The **floating potential** of a wall is the potential at which it collects equal ion and electron currents. In a collisionless plasma between plane walls, the ion mass affects this potential only through the sheath, not through the potential drop inside the plasma.

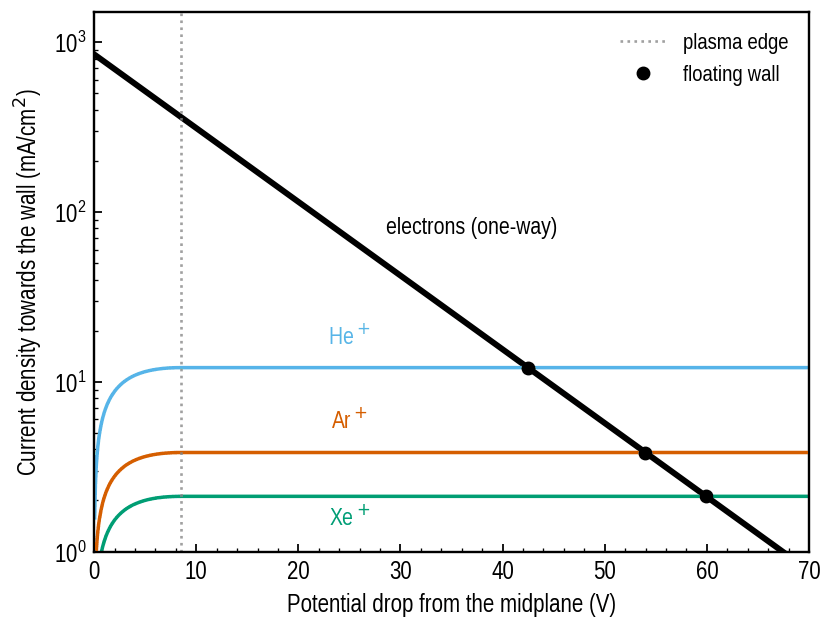

The example is a Tonks–Langmuir model with Boltzmann electrons and singly charged ions born at rest. All three gases are given the same electron temperature, $kT_e=10$ eV, and midplane density, $10^{11}$ cm⁻³. On the logarithmic scale the ion curves are vertically shifted copies of one another, since ion speeds at a given potential drop scale as $M^{-1/2}$, with $M$ the ion mass. They therefore level off at the same dotted line, the plasma edge, where the quasineutral solution ends. The plateaus beyond it express the neglect of ionization in the sheath.

The black line gives the one-way electron current, not the net current. At the edge it lies near 360 mA/cm², against about 3.8 mA/cm² for Ar⁺. For a floating wall in argon, the sheath must therefore turn back all but about one in 95 of the electrons entering it.

Each dot marks a floating wall. Between gases 1 and 2, the midplane-to-wall drop $V_w$ changes by

$$V_{w,2}-V_{w,1}=\frac{kT_e}{2e}\ln\frac{M_2}{M_1}.$$

From helium to argon the mass rises tenfold, the ion plateau falls by $\sqrt{10}$, and the dot moves right by $5\ln 10\approx11.5$ V. The whole increase falls to the right of the dotted line.

Changing the density at fixed $T_e$ would scale all currents equally, moving the dots vertically but leaving $V_w$ unchanged. The electron energy distribution matters more: the crossings lie far out in its tail, and if wall losses deplete that tail, the drops are smaller than those shown. In real discharges $T_e$ also varies with the gas, so measured differences need not follow the mass term alone.